Conventions. Let k be Boltzmann's constant and β = 1/kT. By dS = (dE + P dV − μ dN)/T, the slopes y = ∂(S/k)/∂X that belong to the extensive variables X = E, V, N are y = β, βP, −βμ. Choose some of these X, hold the others fixed, and take the Laplace transform of the state density Ω = exp(S/k)/δ:

Z(y) = ∫ Ω(X) exp(−y·X) dX.

The constant δ is a product of fixed units, one for each chosen variable, and makes Z a pure number. For a discrete variable the integral is a sum and the unit is 1. The ensemble is the probability density Ω(X) exp(−y·X)/Z. Throughout, y lies inside the region where Z converges, so derivatives may be taken under the integral.

Note 1. At "ln Z generates the fluctuations": which ones?

Problem. The cumulants κₘ of X are the coefficients of tᵐ/m! in ln⟨exp(tX)⟩. Express them through ln Z and show that ln Z is convex.

Solution. The factor exp(tX) shifts y to y − t in the integral, so

ln⟨exp(tX)⟩ = ln Z(y − t) − ln Z(y).

Taylor expansion in t gives

κₘ = (−∂/∂y)ᵐ ln Z.

Thus κ₁ is the mean, κ₂ the variance and κ₃ the third central moment, while κ₄ = ⟨(X − κ₁)⁴⟩ − 3κ₂².

With several variables the same shift gives ∂²ln Z/∂yᵢ∂yⱼ = Cov(Xᵢ, Xⱼ). For any real coefficients aᵢ,

Σᵢⱼ aᵢaⱼ ∂²ln Z/∂yᵢ∂yⱼ = Var(Σᵢ aᵢXᵢ) ≥ 0.

Hence ln Z is convex in y. The proof uses Ω ≥ 0 and convergence, so it holds at every system size and whatever the shape of S(X).

Note 2. At "keep the largest term": how does an integral become a Legendre transform?

Problem. Let S/k = Lσ(X/L), where L is an extensive variable held fixed and σ is smooth. Suppose that σ(ξ) − yξ has a single maximum, at an interior point with σ″ < 0, and falls at least linearly at large ξ. Find ln Z for large L and identify the thermodynamic potentials.

Solution. The exponent S/k − yX peaks at the point X* where S′(X*)/k = y. Its height is the Legendre transform

Ψ(y) = max over X of [S(X)/k − yX],

called a Massieu–Planck function. Near the peak the exponent is Ψ − (X − X*)²/2κ, with κ = −k/S″(X*) = L/|σ″|. Laplace's method gives

ln Z = Ψ + ½ ln(2πκ/δ²) + O(1/L).

Since Ψ grows as L and the second term as ln L, the ratio ln Z/L tends to Ψ/L. The derivatives of Ψ are the leading parts of the first two cumulants: stationarity gives −Ψ′ = X*, and differentiating S′(X*)/k = y gives Ψ″ = κ.

With several variables and a negative definite Hessian of S, each principal direction supplies one such Gaussian factor. With F = E − TS and G = F + PV, evaluated at the peak:

Transform over E: Ψ = S/k − βE = −F/kT.
Transform over E and V: Ψ = S/k − βE − βPV = −G/kT.
Transform over E and N: Ψ = S/k − βE + βμN = PV/kT.

The last line uses Euler's relation TS = E + PV − μN, which holds because S is homogeneous of first degree. The same relation makes Ψ vanish if all three variables are transformed; no variable L then remains to fix the size.

Note 3. At "differentiate with respect to β": with what held fixed?

Problem. For the transform over E and V, define G = −kT ln Z at any N, in agreement with Note 2 for large N. Derive the Gibbs–Helmholtz relation and the variances of E + PV and V.

Solution. The natural variables are β and η = βP. At fixed η, Note 1 gives −∂ln Z/∂β = ⟨E⟩. At fixed P, however, η moves with β, and the derivative is ∂/∂β + P ∂/∂η. Therefore

−(∂ln Z/∂β) at fixed P = ⟨E⟩ + P⟨V⟩ = H,

the enthalpy. Inserting ln Z = −G/kT and dβ = d(1/T)/k gives

∂(G/T)/∂(1/T) = H at fixed P and N.

The constancy of δ enters here: the volume unit kT/P would multiply Z by a factor proportional to β and turn the slope into H − kT.

At fixed P the weight is exp[−β(E + PV)], so further β derivatives generate the cumulants of E + PV. At fixed β, the η derivatives generate those of V. With the heat capacity C_P = ∂H/∂T at fixed P and the isothermal bulk modulus K = −⟨V⟩/(∂⟨V⟩/∂P),

Var(E + PV) = kT²C_P,  Var(V) = kT⟨V⟩/K.

Convexity of ln Z thus makes C_P and 1/K non-negative, and G/T concave in 1/T.

Note 4. At "tends to": what is dropped?

Problem. An Einstein solid of N atoms at fixed volume consists of M = 3N distinguishable oscillators with energy quantum ε. Take the total number q of quanta as X and x = βε as y. Compare the Laplace sum, the Legendre transform and the largest term of the sum.

Solution. The quanta can be distributed in W(q) = (q + M − 1)!/[q!(M − 1)!] ways. The negative binomial series gives

Q = Σ W(q) exp(−xq) = (1 + n)ᴹ, with n = 1/(exp(x) − 1).

Since −dn/dx = n(1 + n), the cumulants of q are

κ₁ = Mn,  κ₂ = Mn(1 + n),  κ₃ = Mn(1 + n)(1 + 2n).

At fixed r = q/M > 0, Stirling's formula gives

ln W = Mσ(r) − ½ ln[2πMr(1 + r)] + O(1/M),
σ(r) = (1 + r) ln(1 + r) − r ln r.

The condition σ′(r) = ln(1 + 1/r) = x puts the peak at r = n, where

Ψ = M[σ(n) − xn] = M ln(1 + n) = ln Q.

The logarithmic term in ln W has cancelled the Gaussian term of Note 2.

Successive terms of the sum have the ratio (q + M) exp(−x)/(q + 1), so the largest lies at the integer part of (M − 1)n. By the expansion of ln W, its logarithm falls short of ln Q by ½ ln(2πκ₂) + O(1/M).

Including the zero-point energy Mε/2, the canonical partition function is exp(−Mx/2)Q = [2 sinh(x/2)]⁻ᴹ.

Note 5. At "now let the volume vary": what does the solid need?

Problem. With v = V/N, assume a static energy u₀ = B(v − v₀)²/2v₀ per atom and a quantum ε = ε₀(v₀/v)^γ, where B, v₀, ε₀ and γ are positive constants. Find G, H, K and C_P for large N.

Solution. By Note 4 the transform over E leaves

Z = ∫ exp[−Nβ(f + Pv)] dV/δ, with f = u₀ + 3kT ln[2 sinh(x/2)].

The vibrational energy and heat capacity per atom are u = 3ε(n + ½) and c_V = 3kx²n(1 + n). By Note 2, G/N is the minimum of f + Pv over v. Using v dε/dv = −γε, the minimum satisfies

P = −∂f/∂v = −B(v − v₀)/v₀ + γu/v.

Because u is homogeneous of first degree in ε and T, ε ∂u/∂ε = u − Tc_V. A second derivative then gives

K = v ∂²f/∂v² = Bv/v₀ + γ[u + γ(u − Tc_V)]/v.

Now u/3kT = (x/2) coth(x/2) exceeds 1, whereas c_V/3k = [(x/2)/sinh(x/2)]² is below 1. Hence K > 0, and ∂f/∂v rises steadily from −∞ to +∞. The minimum is unique, as Note 2 requires.

In differentiating βG/N at fixed P, the shift of v drops out by stationarity. Since ∂(βf)/∂β = u₀ + u at fixed v,

H/N = u₀ + u + Pv.

The pressure equation gives ∂v/∂T = γc_V/K at fixed P. At fixed T and P, the expression for H/N changes with v at the rate γTc_V/v. Together these give

C_P/N = c_V + γ²Tc_V²/(vK).

Note 6. At "for example, diamond": do the slopes agree?

Problem. Give all oscillators at v₀ the transverse optical wavenumber of diamond, ν = 1332 cm⁻¹ (compiled value, arXiv:cond-mat/0412643), so that ε₀ = hcν, with Planck's constant h and the speed of light c. Identify B with the cubic bulk modulus (C₁₁ + 2C₁₂)/3, where C₁₁ = 1079 GPa and C₁₂ = 124 GPa (compiled values, Ioffe Institute). Assume v₀ = 6 Å³ and γ = 1; the results are those of this model. At T = 1000 K, (a) evaluate the comparison of Note 4 at v = v₀, and (b) test Note 3 at P = 20 GPa.

Solution. (a) The quantum is ε₀ = 165.1 meV, so x = 1.916 and n = 0.1725.

N | ln Q | ln(largest term) | difference | ½ ln(2πκ₂)
10 | 4.77 | 2.95 | 1.82 | 1.82
100 | 47.74 | 44.77 | 2.97 | 2.97
1000 | 477.44 | 473.32 | 4.12 | 4.12

The difference follows the logarithmic term, while ln Q grows in proportion to N.

Keeping only the largest term of the sum, as in Note 4, drops a part of ln Q whose share shrinks as the solid grows. The figure shows the four quantities of the table against N on logarithmic axes, at v = v₀ and T = 1000 K. The difference stays close to ½ ln(2πκ₂) and falls from 38 percent of ln Q at N = 10 to 0.86 percent at N = 1000, so the curves for ln Q and for the logarithm of the largest term merge.

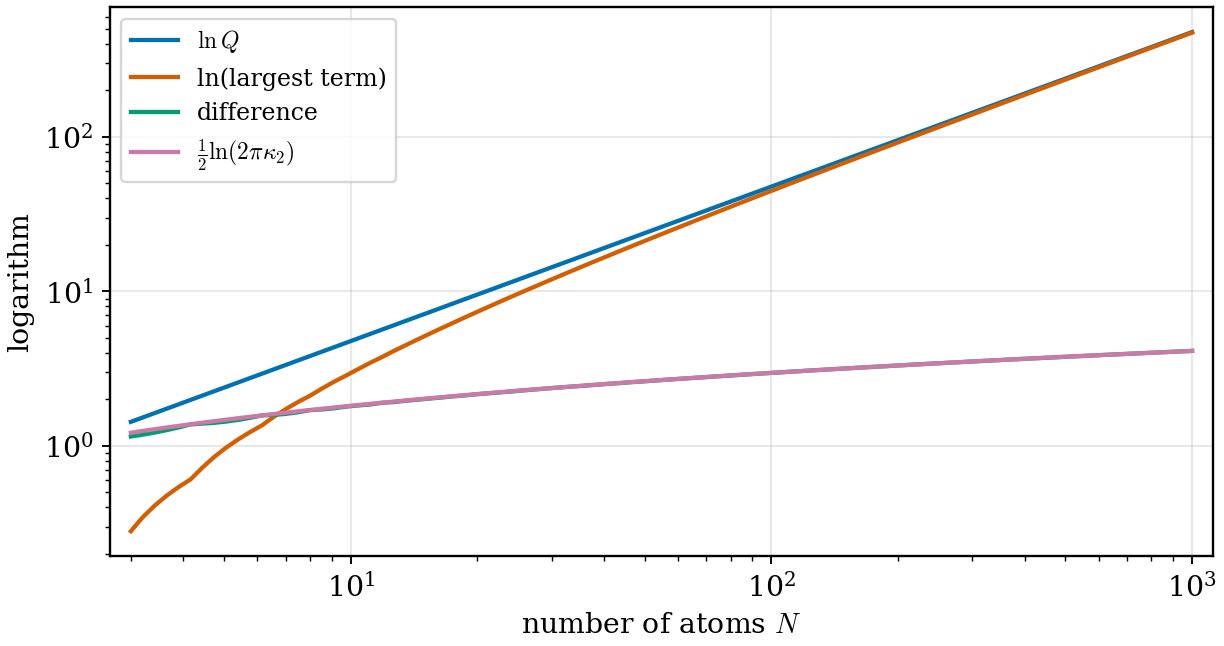

(b) With B = 442 GPa, the pressure equation has the root v = 5.854 Å³. Measured from the static lattice at v₀, the energies per atom are

G/N = 0.9505 eV,  ⟨E⟩/N = 0.3417 eV,  H/N = 1.072 eV.

To find the slopes from G alone, change β by the fractions ±0.001, minimise over v again, and form the central difference quotient of βG/N with respect to β. At fixed P it is 1.072 eV, the enthalpy per atom. At fixed βP it is 0.3417 eV, the energy per atom. The two slopes differ by Pv = 0.7307 eV.

The second difference at fixed P gives (β²/N) ∂²ln Z/∂β² = 2.222. It is positive, as convexity demands, and matches C_P/Nk = 2.222 from Note 5. The bulk modulus is K = 445 GPa. For N = 1000 atoms of the model diamond, these large-N results give E + PV a standard deviation √(kT²C_P) = 4.06 eV, and the volume a relative standard deviation √(kT/NvK) = 0.230 percent.